# When may a charge cloud be treated as a point?

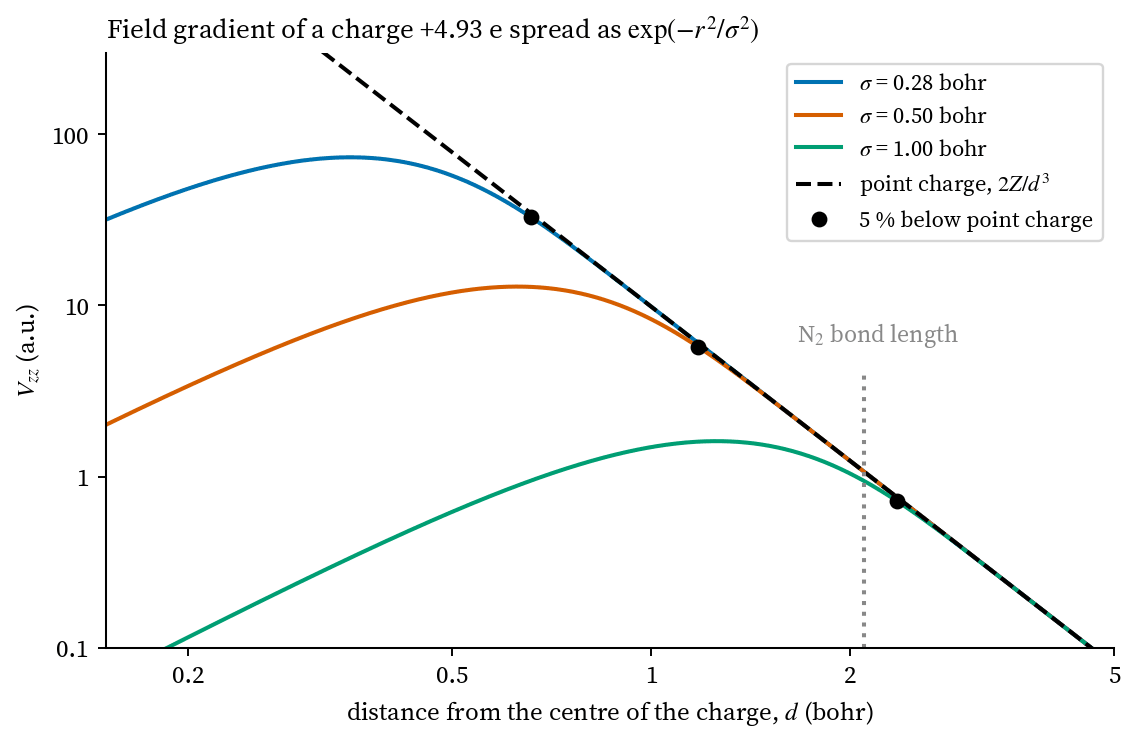

A round cloud of positive charge sits at one end of a line, and you stand a distance $d$ from its centre. The quantity $V_{zz}$ is the electric field gradient: the second derivative of the potential along the line, minus the average of the second derivatives along three perpendicular directions. For a point charge $Z$ it is $2Z/d^3$ in atomic units (charge in $e$, length in bohr; 1 bohr is 0.0529 nm).

The curves are computed from the exact formula for a Gaussian cloud of width $\sigma$. Such clouds are stand-ins used in calculations on molecules like N₂. Their widths are chosen for convenience and are not sizes of real atoms. Each curve shows the contribution of one cloud, not the gradient of a whole molecule.

## Finding the range

**1. The cloud sits on one nucleus of N₂, and you want its gradient at the other. Which widths allow the point formula, if an error of 5 % is acceptable?**

Each black dot marks where a cloud's gradient is 5 % below the dashed line. To the right of its dot, a curve lies closer still to that line. So a width passes if its dot lies to the left of the dotted bond-length line. Two of the three pass.

**2. What is the rule for any width, and how quickly does the formula fail once you break it?**

Read $d$ at each dot and divide by that curve's $\sigma$. The three ratios agree within reading accuracy, and the exact value is 2.35. They must agree, because $\sigma$ is the only length in the cloud, so the relative error can depend only on $d/\sigma$. The rule is

$$d \ge 2.35\,\sigma .$$

At the N₂ distance of 2.1 bohr, this allows widths up to $2.1/2.35 = 0.89$ bohr.

To see the failure, go to the top of the green curve, near $d = 1.25$ bohr, where $V_{zz}$ is about 1.6. The point formula gives $2\times4.93/1.25^3 \approx 5.0$ there, about three times too much. Roughly halving the distance from the dot has turned an error of 5 % into a factor of three. By the same scaling, this holds at the top of every curve.

## Inside the cloud

**3. At the tick $d = 0.2$ bohr, compare the orange and green curves. The width has doubled, so the density at the centre has fallen by a factor of $2^3 = 8$. Why does the gradient fall by so much more?**

Your two readings should give a ratio of about 30. To explain it, let $q$ be the charge closer to the centre than you are, and $\rho$ the charge density where you stand. The shells farther out produce no field at your position, so the field is $q/d^2$. Taking its derivatives and subtracting the average gives

$$V_{zz} = \frac{2}{d^3}\left(q - \frac{4\pi}{3}d^3\rho\right).$$

The second term in the bracket is the charge of a *uniform* ball of radius $d$ that has your local density throughout. If the cloud really were uniform out to you, the two terms would cancel. Only the unevenness of the density counts.

Near its centre, the Gaussian has the density $\rho_0(1 - r^2/\sigma^2)$, where $\rho_0$ is the central value and $r$ the distance from the centre. The constant part cancels, and the rest gives

$$V_{zz} \propto \rho_0\,\frac{d^2}{\sigma^2} \propto \frac{d^2}{\sigma^5},$$

since $\rho_0 \propto 1/\sigma^3$ at fixed total charge. Doubling $\sigma$ therefore lowers the gradient by $2^5 = 32$: a factor of 8 from the thinner charge and 4 from its flatter profile. The ratio in the figure is slightly smaller because 0.2 bohr is not very small compared with the orange cloud's width.

The same result explains why the solid curves fall towards the left while the dashed line climbs. At the centre of the cloud, the gradient is zero.

**4. At a black dot the gradient is 5 % too small. Does that mean 5 % of the charge lies farther out than the dot?**

No, and the bracket in question 3 lets you work out the true share. Two things reduce it below the full charge $Z$: the charge outside, which is missing from $q$, and the uniform-ball term. The density of the cloud is

$$\rho = \frac{Z}{\pi^{3/2}\sigma^3}\,e^{-r^2/\sigma^2}.$$

With $u = d/\sigma = 2.35$ at the dot, the ball term as a fraction of $Z$ is

$$\frac{4}{3\sqrt{\pi}}\,u^3e^{-u^2} = 0.752\times12.98\times0.0040 \approx 0.039 .$$

That accounts for 3.9 % of the 5 % loss. Only the remaining 1.1 % is charge outside.

So the field itself, which depends on $q$ alone, is only 1.1 % below its point-charge value $Z/d^2$ at the dot. The gradient is more demanding because it also responds to the thin charge at the place where you stand. A distance that is safe for the field may still be too short for its gradient.